# When can a gas nucleus grow in ultrapure water?

A small gas sphere in water is squeezed by the liquid pressure and by surface tension. The gas and water vapour inside it push the other way. This guide turns that contest into a threshold radius. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

All pressures are absolute. "Nucleus" means a gas sphere that is already present in the water. The derivation concerns its growth, not its first appearance.

1. **Liquid.** The water around the nucleus has uniform temperature $T$ and pressure $P$. Far from the nucleus, dissolved gas $i$ has the fixed mole fraction $x_i$.
2. **Nucleus.** It is a free sphere of radius $r$, filled with an ideal gas mixture at temperature $T$. Its surface tension $\gamma$ does not depend on $r$. Inertia and viscous stress are left out, so forces balance at every moment.
3. **Henry's law.** Gas $i$ at partial pressure $p_i$ is in equilibrium with the mole fraction $p_i/K_i(T)$. The coefficient $K_i$ is taken as independent of $P$.
4. **Vapour.** The water vapour in the nucleus stays at its equilibrium pressure $p_w(T)$, taken as independent of $P$ and of the dissolved gas. The liquid pressure satisfies $P\ge p_w$.
5. **Transfer.** Gas $i$ enters the nucleus at the molar rate $G_i\,(p_i^*-p_i)$, where $G_i>0$ may depend on $r$ and on the gas.

The symbol $p_i^*$ in premise 5 is the **equilibrium pressure of the dissolved gas**,

$$p_i^*=K_i\,x_i .$$

It is the partial pressure that a gas phase would need in order to exchange no gas $i$ with this water. It describes the liquid's gas content in units of pressure. It is not an additional mechanical pressure in the liquid.

Define the sum

$$S=\sum_i p_i^*+p_w .$$

## 2. The pressure inside the nucleus

**Predict.** If the radius increases by $dr$, which two energy terms must cancel at mechanical equilibrium?

The gas at pressure $p_{\text{in}}$ pushes back liquid at pressure $P$, which yields the net work $(p_{\text{in}}-P)\,dV$. Enlarging the surface costs $\gamma\,dA$. In equilibrium a small reversible displacement gives no net work, so

$$(p_{\text{in}}-P)\,dV=\gamma\,dA .$$

For a sphere, $V=\tfrac43\pi r^3$ and $A=4\pi r^2$. Hence $dV=4\pi r^2\,dr$ and $dA=8\pi r\,dr$. Division by $4\pi r^2\,dr$ gives

$$p_{\text{in}}=P+\frac{2\gamma}{r}. \tag{1}$$

By Dalton's law the internal pressure is the sum of the partial pressures:

$$\sum_i p_i=P+\frac{2\gamma}{r}-p_w . \tag{2}$$

The right side is positive because $P\ge p_w$. Equation (2) fixes how much gas pressure the nucleus must hold at radius $r$. It does not yet say whether the nucleus will gain or lose gas.

## 3. Does gaining gas mean growing?

**Predict.** As a nucleus grows, its internal pressure falls by equation (1). Could it therefore contain less gas at a larger radius?

Count the gas. Let $n$ be the number of moles of gas in the nucleus, water vapour excluded. The ideal gas law and equation (2) give

$$n(r)=\frac{4\pi r^3}{3RT}\left(P-p_w+\frac{2\gamma}{r}\right)
=\frac{4\pi}{3RT}\left[(P-p_w)r^3+2\gamma r^2\right].$$

Differentiate at fixed $T$ and $P$:

$$\frac{dn}{dr}=\frac{4\pi r^2}{RT}\left(P-p_w+\frac{4\gamma}{3r}\right). \tag{3}$$

Since $P\ge p_w$ and $\gamma>0$, the bracket is positive. The volume gain therefore outweighs the pressure loss. Each amount of gas belongs to one radius, and the radius rises exactly when the amount of gas rises:

$$\frac{dr}{dt}>0\quad\Longleftrightarrow\quad\frac{dn}{dt}>0 .$$

The question of growth has become a question of gas transfer.

## 4. The threshold for one dissolved gas

**Predict.** With one gas, premise 5 reads $dn/dt=G\,(p^*-p)$. What do you get when you insert $p$ from equation (2)?

The result is

$$\frac{dn}{dt}=G\left(p^*+p_w-P-\frac{2\gamma}{r}\right)
=G\left(S-P-\frac{2\gamma}{r}\right). \tag{4}$$

Because $G>0$, the sign of the bracket decides. Together with section 3 this proves

$$\boxed{\;\text{the nucleus grows}\quad\Longleftrightarrow\quad p^*+p_w>P+\frac{2\gamma}{r}\;} \tag{5}$$

The left side of the inequality describes what the water can supply. The right side is the pressure that the nucleus must sustain.

Now write the excess as $\Delta=S-P$. There are two cases.

- If $\Delta\le0$, the bracket in (4) is negative for every finite $r$. Every free nucleus shrinks.
- If $\Delta>0$, the bracket vanishes at the critical radius

$$r_c=\frac{2\gamma}{S-P}. \tag{6}$$

For $r>r_c$ the bracket is positive, and for $r<r_c$ it is negative.

## 5. Is the critical nucleus stable?

**Predict.** A nucleus sits exactly at $r_c$ and gains a few molecules. Does it return to $r_c$ or move away?

Divide (4) by (3) to obtain the rate of change of the radius:

$$\frac{dr}{dt}=f(r)=\frac{G\,RT}{4\pi r^2}\;
\frac{\Delta-2\gamma/r}{P-p_w+4\gamma/(3r)} .$$

At $r_c$ the numerator $\Delta-2\gamma/r$ is zero. In the derivative $f'(r_c)$, every term that leaves this numerator undifferentiated therefore vanishes. This includes the term from a radius dependence of $G$. The derivative of the numerator is $2\gamma/r^2$, so

$$f'(r_c)=\frac{G(r_c)\,RT}{4\pi r_c^2}\;
\frac{2\gamma/r_c^2}{P-p_w+4\gamma/(3r_c)}>0 .$$

A small deviation $\delta=r-r_c$ obeys $d\delta/dt=f'(r_c)\,\delta$ to first order. It grows in size while keeping its sign, so the equilibrium is unstable. A slightly larger nucleus expands and a slightly smaller one dissolves.

This also shows why $r_c$ is a threshold rather than a final bubble size. Once $r$ exceeds $r_c$, growth lowers $2\gamma/r$ and makes the bracket in (4) still more positive.

## 6. What changes with several gases?

**Predict.** May we replace $p^*$ in (5) by $\sum_i p_i^*$ without any further condition?

Not in general. Take two gases with equal equilibrium pressures, $p_1^*=p_2^*=p_0$, and let $G_1=3G_2$. Suppose that the nucleus contains no gas 1 and holds gas 2 at $p_2=3p_0$. The gas pressure inside, $3p_0$, exceeds the sum $2p_0$, so the sum criterion predicts shrinkage. Yet the total transfer rate is

$$3G_2(p_0-0)+G_2(p_0-3p_0)=G_2\,p_0>0 .$$

The nucleus grows at that moment, because gas 1 enters faster than gas 2 leaves.

The sum criterion does follow if the gases inside stand in the same proportions as their equilibrium pressures. Then $p_i=\lambda p_i^*$ with one common factor $\lambda$. Equation (2) fixes this factor:

$$\lambda=\frac{P+2\gamma/r-p_w}{\sum_i p_i^*} .$$

The total transfer rate becomes

$$\frac{dn}{dt}=\sum_i G_i(1-\lambda)p_i^*
=\frac{\sum_i G_i p_i^*}{\sum_i p_i^*}\left(S-P-\frac{2\gamma}{r}\right).$$

The prefactor is positive for any set of positive $G_i$. For a nucleus of this composition, growth at that moment therefore requires

$$\sum_i p_i^*+p_w>P+\frac{2\gamma}{r}, \tag{7}$$

and this inequality is also sufficient. With a single gas the composition condition is met automatically, and (7) reduces to (5).

## 7. Crossing the threshold without adding gas

Keep every $x_i$ fixed, so that no gas is added. Which changes raise the excess $\Delta=S-P$?

### Pressure loss

**Predict.** At fixed temperature, how does $S$ respond when $P$ falls?

It does not change: $K_i$, $x_i$ and $p_w$ all stay the same. The excess $\Delta$ therefore rises by exactly the pressure drop.

Suppose the water was first saturated under a moist gas at total pressure $P_0$, across a flat surface. Equilibrium at that surface means $\sum_i p_i^*+p_w=P_0$, hence $S=P_0$. After release to a lower pressure $P_1$, equation (6) becomes

$$r_c=\frac{2\gamma}{P_0-P_1}. \tag{8}$$

The vapour pressure has dropped out because $P_0$ already includes it.

### Heating

**Predict.** Which sign must the enthalpy of dissolution have if heating is to raise $p_i^*$?

Equality of the chemical potentials in gas and solution gives $K_i=p^\circ\exp[\Delta G_i^\circ/(RT)]$. Here $p^\circ$ is the standard pressure and $\Delta G_i^\circ$ is the standard Gibbs energy of dissolution. The Gibbs–Helmholtz relation then yields

$$\frac{d\ln K_i}{dT}=-\frac{\Delta H_i}{RT^2},$$

where $\Delta H_i$ is the molar enthalpy of dissolution. For the vapour, the Clausius–Clapeyron relation gives $d\ln p_w/dT=L/(RT^2)$. It holds for ideal vapour with the liquid's molar volume neglected beside that of the vapour, and $L>0$ is the molar enthalpy of vaporisation. At fixed $P$ and $x_i$,

$$\frac{d\Delta}{dT}=\frac{1}{RT^2}\left(-\sum_i p_i^*\,\Delta H_i+p_w L\right).$$

If dissolution releases heat, $\Delta H_i<0$, and both contributions are positive. Water that was just saturated, with $\Delta=0$, then acquires $\Delta>0$ on heating. If $\Delta$ is already positive and $\gamma$ does not increase with temperature, $r_c=2\gamma/\Delta$ falls.

Pressure loss and, under the stated conditions, heating can thus carry an existing nucleus across the threshold without any added gas.

## 8. Which radius counts during a sudden release?

**Predict.** Must a nucleus already have the radius $r_c$ before the pressure drops?

No: the nucleus expands when the pressure falls. Let the release be too quick for gas transfer, yet slow enough for force balance, with $T$ and $p_w$ unchanged. The amount of gas $n$ is then the same before and after.

Let $r_0$ be the radius just before release that expands exactly to $r_c$. For one gas in water saturated at $P_0$, the gas pressures in the nucleus follow from (2):

- before release: $P_0-p_w+2\gamma/r_0=p^*+2\gamma/r_0$;
- after release: $P_1-p_w+2\gamma/r_c=p^*$, by the definition of $r_c$.

Equal amounts at equal temperature require equal products of gas pressure and volume:

$$\left(p^*+\frac{2\gamma}{r_0}\right)r_0^3=p^*r_c^3 .$$

Set $u=r_0/r_c$ and divide by $p^*r_c^3$. With $2\gamma/r_c=P_0-P_1$ from (8),

$$u^3+\kappa u^2=1,\qquad \kappa=\frac{P_0-P_1}{p^*}. \tag{9}$$

For $u>0$ the left side rises steadily. It is 0 at $u=0$ and $1+\kappa>1$ at $u=1$, so there is one positive root, and it lies below 1. The radius needed before release is smaller than $r_c$.

## 9. Illustration: nitrogen-saturated water released from 4 bar to 1 bar

Water is saturated with moist nitrogen at a total pressure $P_0=$ 4 bar and then released to $P_1=$ 1 bar. The model water has an assumed surface tension $\gamma=$ 0.072 N/m and an assumed vapour pressure $p_w=$ 0.03 bar. The results below belong to this model.

**Predict.** Before release, can any free nucleus grow?

None can. Saturation means $S=P_0$, so $\Delta=0$ and every free nucleus shrinks. The dissolved nitrogen has the equilibrium pressure $p^*=P_0-p_w=$ 3.97 bar.

After release the excess is $\Delta=P_0-P_1=$ 3 bar, and equation (8) gives

$$r_c=\frac{2\gamma}{P_0-P_1}= 480\ \text{nm}.$$

Compare the internal pressure $P_1+2\gamma/r$ with $S=$ 4 bar for three radii after release:

| Radius | $r$ in nm | $P_1+2\gamma/r$ in bar | Response |
|---|---:|---:|---|
| $r_c/2$ | 240 | 7 | shrinks |
| $r_c$ | 480 | 4 | unstable balance |
| $2r_c$ | 960 | 2.50 | grows |

For the sudden release of section 8, $\kappa=$ 0.756 and equation (9) has the root $u=$ 0.801. The corresponding radius just before release is $r_0=u\,r_c=$ 385 nm. A free nitrogen nucleus larger than this expands past $r_c$ when the pressure drops and then keeps growing on nitrogen that was already dissolved.

Radius $r$ is varied at fixed $\gamma=$ 0.072 N/m, and the curves show the internal pressure $P+2\gamma/r$ before release, at $P_0=$ 4 bar, and after it, at $P_1=$ 1 bar. The upper curve stays above $S$ at every radius shown, while the lower one crosses $S$ at $r_c$ and lies below it for larger nuclei, which therefore grow. The sudden release carries the limiting nucleus from $r_0$ on the upper curve to $r_c$ on the lower one.

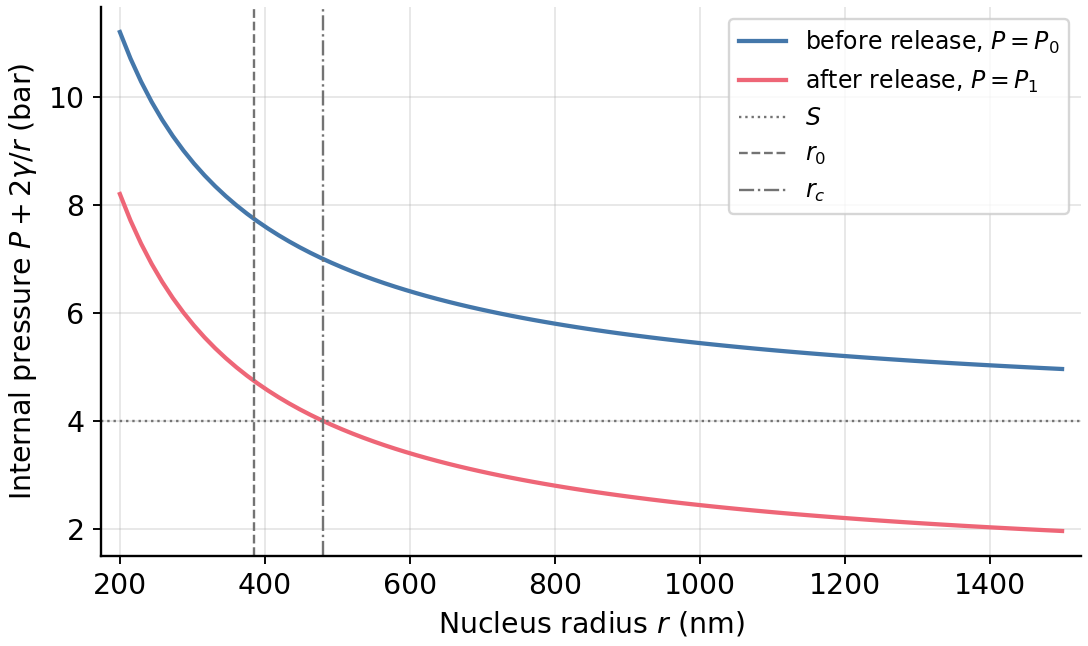

